# How many ion histories resolve a dopant tail?

**Student:** I am simulating an Al implant into 4H-SiC at a dose of 10¹⁴ cm$^{-2}$. I want the tail where the concentration is 10¹⁶ cm$^{-3}$, in depth bins of 5 nm, with a relative standard error of 0.1. How many ion trajectories do I have to run?

**Lecturer:** With dose $D$, concentration $C$, bin width $\Delta x$ and relative standard error $\varepsilon$, the number of histories is

$$N=\frac{1-q}{q\,\varepsilon^2},\qquad q=\frac{C\,\Delta x}{D},$$

rounded up to a whole number. For $q\ll1$ this becomes $N\approx D/(C\,\Delta x\,\varepsilon^2)$.

The conventions are these. A history is one incident ion, followed until it comes to rest or leaves the target. It is unweighted: it adds one to the bin in which it stops and nothing elsewhere. $D$ is the incident dose. $C$ is the expected concentration of the simulated model, averaged over the bin, and $\varepsilon$ is the standard deviation of the estimated concentration divided by $C$.

**Student:** Why is $q$ a probability? It is built from a concentration and a dose, and the implanted area appears nowhere.

**Lecturer:** Take an area $A$ under a laterally uniform beam. It receives $DA$ ions, and the expected number that stop in the bin is $CA\,\Delta x$. The chance that an ion picked at random from the incident ones stops there is

$$q=\frac{CA\,\Delta x}{DA}=\frac{C\,\Delta x}{D}.$$

The area cancels. For your implant $q=$ 5.00 × 10⁻⁵, which is one history in 20000.

**Student:** Some ions are scattered back out of the surface. Shouldn't they be removed from the count?

**Lecturer:** Not with this $D$. They are incident ions that miss the bin, so they belong in $N$. If you define $D$ as the retained dose instead, $q$ becomes the probability for an ion that stays in the target, and $N$ then counts retained ions. The two conventions must not be mixed.

**Student:** And the crystal, the beam energy and the tilt?

**Lecturer:** They shape the depth profile, so they act on $N$ through $C$. Once $C$, $\Delta x$, $D$ and $\varepsilon$ are fixed, the formula has no other input.

## First derivation: adding variances

**Student:** Then show me where the formula comes from.

**Lecturer:** Give history $i$ a variable $X_i$, equal to 1 if the ion stops in the bin and 0 if it does not. Its mean is $q$. Because $0^2=0$ and $1^2=1$, we have $X_i^2=X_i$, so the mean of the square is also $q$. Therefore

$$\operatorname{Var}X_i=q-q^2=q(1-q).$$

The number of hits is $n=\sum_i X_i$. The variance of a sum is the sum of the variances plus the covariances of all pairs:

$$\operatorname{Var}n=\sum_{i=1}^{N}\operatorname{Var}X_i+2\sum_{i<j}\operatorname{Cov}(X_i,X_j).$$

For independent histories the mean of $X_iX_j$ is $q^2$, so each covariance is $q^2-q^2=0$. This leaves $\operatorname{Var}n=Nq(1-q)$.

**Student:** That is the scatter of a count. I asked about a concentration.

**Lecturer:** Each of the $N$ histories represents a dose $D/N$, so the estimated concentration is

$$\hat C=\frac{D}{N\,\Delta x}\,n.$$

Its mean is $Dq/\Delta x=C$, so it is unbiased. The prefactor is a fixed number and drops out of the relative error:

$$\varepsilon^2=\frac{\operatorname{Var}\hat C}{C^2}=\frac{\operatorname{Var}n}{(Nq)^2}=\frac{1-q}{Nq}.$$

Solving for $N$ gives $N=(1-q)/(q\varepsilon^2)$.

**Student:** I would have taken the error of a count as $\sqrt n$. That gives $\varepsilon^2=1/(Nq)$. What does the factor $1-q$ do?

**Lecturer:** Let the bin grow until it catches every ion, so that $q=1$. Then $n=N$ in every run, and the scatter is zero. The factor $1-q$ gives that zero; the square-root rule does not. The price of dropping the factor follows from

$$\frac{1-q}{q\varepsilon^2}=\frac{1}{q\varepsilon^2}-\frac{1}{\varepsilon^2}.$$

The short form asks for $1/\varepsilon^2$ histories too many, whatever $q$ is. For your implant the full formula gives 1.9999 × 10⁶ histories and the short form 2.0000 × 10⁶. The difference is 100 histories, a fraction $q$ of the short form.

**Student:** Does one such run serve the whole profile?

**Lecturer:** It serves every bin of the same width with $C$ at or above your target, because $(1-q)/q$ falls as $q$ rises. Deeper in the tail the error grows. The third column below is the number of histories needed for $\varepsilon=$ 0.1; the last is the relative error in the run planned for 10¹⁶ cm$^{-3}$.

| $C$ (cm$^{-3}$) | $q$ | $N$ needed | Error in the planned run |
|---|---|---|---|
| 1.00 × 10¹⁷ | 5.00 × 10⁻⁴ | 2.00 × 10⁵ | 0.0316 |
| 10¹⁶ | 5.00 × 10⁻⁵ | 2.00 × 10⁶ | 0.100 |
| 1.00 × 10¹⁵ | 5.00 × 10⁻⁶ | 2.00 × 10⁷ | 0.316 |

**Student:** If I double the dose, I implant more ions. Shouldn't the statistics improve?

**Lecturer:** The dose you implant and the number of histories you simulate are separate choices. If the profile keeps its shape, $C$ at a given depth doubles with $D$, so $q$ and $N$ stay the same. If you hold the target $C$ fixed while $D$ doubles, $q$ halves, and the short form of $N$ doubles.

## Second derivation: the sensitivity of the record

**Student:** Your argument treats one particular estimator, the hit count divided by $N$. Why should I believe that I *need* that many histories? Perhaps a cleverer use of the same hits would do with fewer.

**Lecturer:** That calls for a different starting point: the probability of the complete record, and how it responds to a change in $q$. We will not use the variance of a single history or add any variances.

Write the record as a string $s$ of $N$ hits and misses. If it contains $n$ hits, its probability is

$$P(s;q)=q^n(1-q)^{N-n},\qquad 0<q<1.$$

Define the score as the logarithmic derivative:

$$S=\frac{\partial\ln P}{\partial q}=\frac nq-\frac{N-n}{1-q}=\frac{n-Nq}{q(1-q)}.$$

The probabilities of all records sum to 1 for every $q$. Differentiate that sum once, using $\partial P/\partial q=PS$:

$$\sum_s P\,S=0.$$

The mean score is zero, so the mean of $n$ is $Nq$. Differentiate again:

$$\sum_s P\left(S^2+\frac{\partial S}{\partial q}\right)=0.$$

The mean square of the score is therefore minus the mean of its slope. The slope is

$$\frac{\partial S}{\partial q}=-\frac{n}{q^2}-\frac{N-n}{(1-q)^2}.$$

Put in the mean $Nq$ for $n$, and angle brackets for the average over records:

$$\langle S^2\rangle=\frac Nq+\frac N{1-q}=\frac{N}{q(1-q)}.$$

**Student:** That is the scatter of the score. I still have no error for my tail.

**Lecturer:** The definition of $S$ can be turned around:

$$\frac nN-q=\frac{q(1-q)}{N}\,S.$$

Square this and average:

$$\left\langle\left(\frac nN-q\right)^2\right\rangle=\frac{q^2(1-q)^2}{N^2}\cdot\frac{N}{q(1-q)}=\frac{q(1-q)}{N}.$$

Since $\hat C=(D/\Delta x)(n/N)$ and $C=(D/\Delta x)q$, division by $q^2$ gives the squared relative error of the concentration:

$$\varepsilon^2=\frac{1-q}{Nq},\qquad\text{hence}\qquad N=\frac{1-q}{q\,\varepsilon^2}.$$

**Student:** The same formula again. What about the cleverer estimator?

**Lecturer:** Let $T(s)$ be any estimator of $q$ made from the record, unbiased for every $q$ between 0 and 1. Then $\sum_s P\,T=q$. Differentiation gives $\langle ST\rangle=1$. Because $\langle S\rangle=0$, this is also $\langle S(T-q)\rangle=1$. The Cauchy–Schwarz inequality now says

$$1\le\langle S^2\rangle\,\operatorname{Var}T,\qquad\text{so}\qquad \operatorname{Var}T\ge\frac{q(1-q)}N.$$

The hit fraction $n/N$ reaches this bound. No unbiased estimator that uses the hits and misses of this one bin can meet your $\varepsilon$ with fewer histories.

**Student:** So an estimator that also uses neighbouring bins is not covered?

**Lecturer:** Correct. The bound was derived for estimators made from the record $s$, and that record does not contain the hits in neighbouring bins.

## What each route assumes

**Student:** Both routes assume independent histories. Are they really different?

**Lecturer:** They share some premises: $N$ is fixed in advance, histories are unweighted, and each has the same hit probability $q>0$. They differ in how much independence they use.

- **Adding variances** needs zero covariance for every pair of histories. It does not need the probability of the whole record.
- **The score** needs that whole probability to be the product $q^n(1-q)^{N-n}$, with $q$ free to vary between 0 and 1. In return it supplies the lower bound on the error.

**Student:** Can pairs be independent while the whole record is not?

**Lecturer:** Take three histories with $q=1/2$. Let the four records "no hit", "first and second hit", "first and third hit" and "second and third hit" each have probability $1/4$. Any two histories are independent. Yet three hits never occur, while the product formula gives them probability $1/8$. The hit count is 0 with probability $1/4$ and 2 with probability $3/4$, so its variance is $3/4$, equal to $Nq(1-q)$. The first route applies here; the premise of the second fails.

**Student:** What if the histories are independent but not alike, for example because I assign them different beam angles?

**Lecturer:** Let history $i$ have its own probability $q_i$, with mean $\bar q$ over the run and mean-square spread $s_q^2$ about it. The first route still adds variances:

$$\sum_i q_i(1-q_i)=N\left[\bar q(1-\bar q)-s_q^2\right].$$

The scatter does not exceed that of identical histories with $q=\bar q$. The formula for $N$ is then sufficient, with $\bar q$ in place of $q$. The score route as written no longer applies, because the record no longer depends on a single $q$.

**Student:** My last objection is the serious one. I let each ion damage the crystal, and the next ion enters the damaged crystal. Those histories are not independent.

**Lecturer:** Then the covariances have to be kept. As a model, suppose every pair of hit variables has the same correlation $\rho$, with $0\le\rho<1$, and every history still has the same $q$. There are $N(N-1)/2$ pairs, each with covariance $\rho q(1-q)$, so

$$\varepsilon^2=\frac{1-q}{q}\left[\frac{1-\rho}{N}+\rho\right].$$

Let $N_0=(1-q)/(q\varepsilon^2)$ be the independent result. Solving for $N$ gives

$$N=N_0\,\frac{1-\rho}{1-\rho N_0},\qquad \rho<\frac1{N_0}.$$

For an assumed $\rho=$ 10⁻⁷, your model run needs 2.50 × 10⁶ histories, a factor 1.25 more than $N_0$. If $\rho$ reaches $1/N_0=$ 5.00 × 10⁻⁷, no finite number suffices, since the term $\rho$ in the bracket does not shrink with $N$.

The plot below shows the relative error $\varepsilon$ against $N$ for your bin, with $q=$ 5.00 × 10⁻⁵ held fixed, for independent histories and for two values of the correlation. Without correlation the error keeps falling, whereas each correlated curve levels off. For $\rho=$ 10⁻⁷ it does so below your target of 0.1, but for $\rho=$ 1 × 10⁻⁶ it stays above the target however long the run.

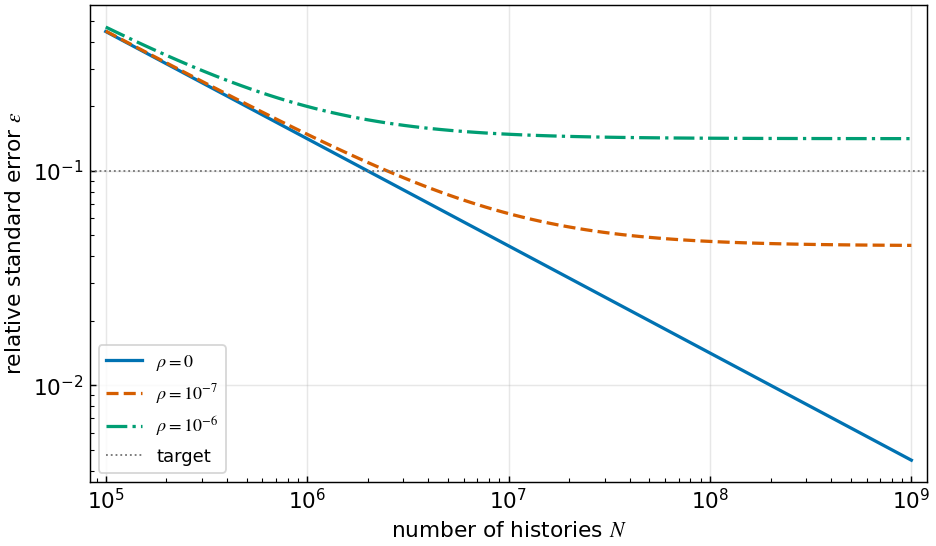

**Student:** So a longer run can fail to reach my target $\varepsilon$. What would reach it?

**Lecturer:** Separate runs. Start each from a fresh crystal with its own random numbers, let each contain $m$ histories, and have each represent the full dose $D$. Pairs from different runs are then independent, and each history has $m-1$ correlated partners instead of $N-1$. The required total is

$$N=N_0\left[1+(m-1)\rho\right].$$

At fixed $m$ this total is finite for every $\rho$ in the model, and the error falls as $1/\sqrt N$ when runs are added. With $\rho=0$ it returns to $N_0=(1-q)/(q\varepsilon^2)$.